**An up-converter behind bifacial silicon: where does the rear luminescence go?**

**Model**

An idealised NaYF4:Er layer, absorbing around 1520 nm, sits behind a bifacial Si cell with a gap Eg = 1.12 eV (300 K, compiled value, Wing 2021). A gap of refractive index 1 separates them, and a perfect mirror backs the converter. Everything is at T = 300 K.

- The cell absorbs all photons above Eg and none below, and recombines only radiatively.
- The converter has three levels and no electrical contacts, so μ_high = μ₁ + μ₂. It loses no excitation nonradiatively.
- Both low-energy steps share one band of assumed width w = 80 nm, with assumed absorptance ½ each. The high-energy transition has assumed absorptance 1 above Eg.
- Photon energies exceed the chemical potentials by many kT, so emission takes the Boltzmann form.

Sunlight is blackbody radiation at Ts = 6000 K, diluted by f = 2.16 × 10⁻⁵ and added to ambient radiation. With K = 2π/(h³c²), the absorbed solar photon rates per area are

S = fK ∫ E² dE/[exp(E/kTs) − 1], from Eg to ∞, in the cell

G = half the same integral, from E₋ to E₊, in each low-energy step

where E∓ = hc/(λ ± w/2) and λ = 1520 nm. With p(t) = (t² + 2t + 2)e^(−t), the thermal emission rates are

b = K(kT)³ p(Eg/kT), above the gap

a = ½K(kT)³ [p(E₋/kT) − p(E₊/kT)], per low-energy step

Let y = exp(qV/kT) and x = exp(μ₁/kT). Equal net rates in the two steps give μ₁ = μ₂, so the high-energy transition emits bx². Delivered current J and voltage V count as positive under normal generation.

**Wrong attempt (contains an error)**

Converter: G + a(1 − x) = bx²

Cell: J/q = S + b(1 − y) + bx² − by

Maximising JV/(fσTs⁴) over V gives an efficiency of 30.15 %. A mirror in place of the converter gives J/q = S + b(1 − y) and 30.21 %. The converter appears to do harm.

**Symptom**

Switch off the sun: S = G = 0. The converter line becomes a(1 − x) = bx², which forces x < 1. The current then vanishes at y = (1 + x²)/2 < 1, a negative voltage. Between that voltage and zero, J and V are both negative, so JV > 0. The device delivers work from surroundings at a single temperature, which violates the second law.

**Faulty line**

The converter balance is at fault. The cell loses by through its rear face, but the converter never receives it.

**Mended derivation**

The net rate of the high-energy transition is emission minus absorption:

G + a(1 − x) = bx² − by

The positive root is

x = {−a + √[a² + 4b(G + a + by)]}/(2b)

and the cell current becomes

J/q = S + b(1 − y) + G + a(1 − x)

In the dark at V = 0, this gives x = 1 and J = 0, as equilibrium requires.

**Size of the error**

The mended efficiency is 30.83 %. The slip costs 0.69 percentage points, more than the converter's true gain of 0.62 points over the mirror.

The mended balance has the highest peak when the efficiency JV/(fσTs⁴) is plotted against the cell voltage V, here with Eg = 1.12 eV, λ = 1520 nm, w = 80 nm, T = 300 K and Ts = 6000 K. The faulty curve nearly coincides with the mended one at the low-voltage end but falls away from it as V rises, and beyond 0.785 V it lies below even the mirror's.

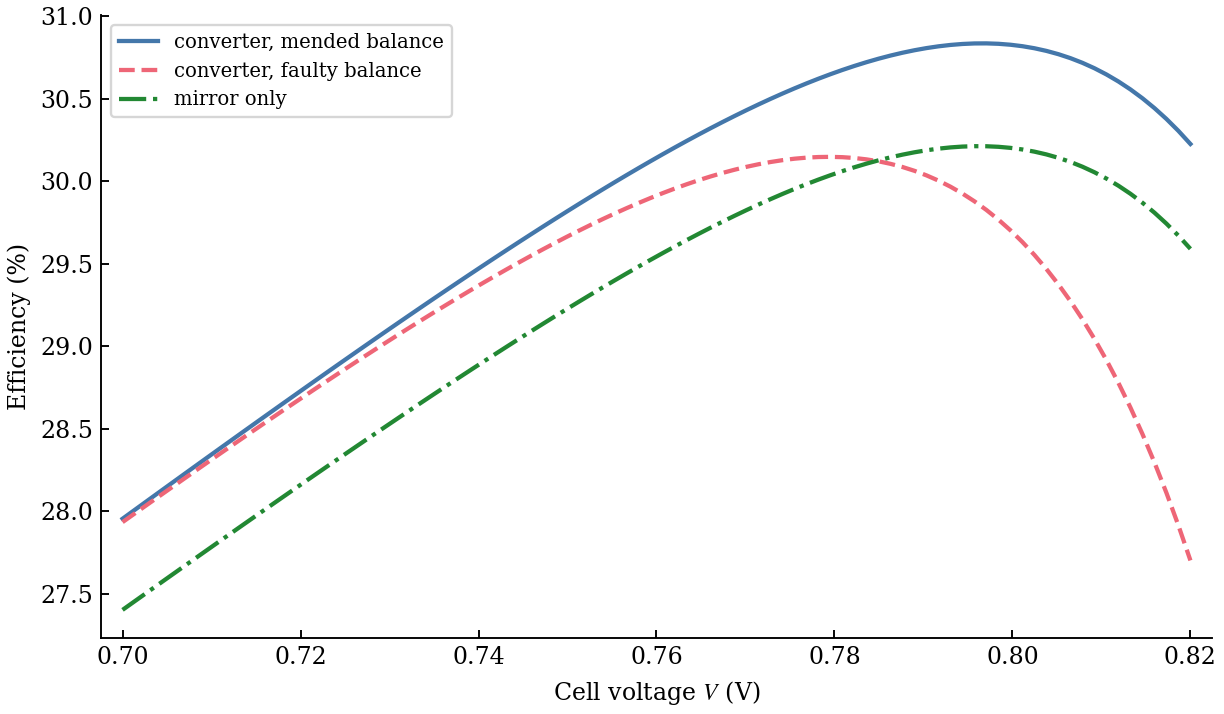

The limit a → 0 shows why. The correct current is then q(S + G + b − by), and the faulty one is q(S + G + b − 2by). At equal current the faulty voltage is lower by (kT/q) ln 2 = 17.9 mV. The converter returns the cell's rear luminescence, and the wrong balance throws it away.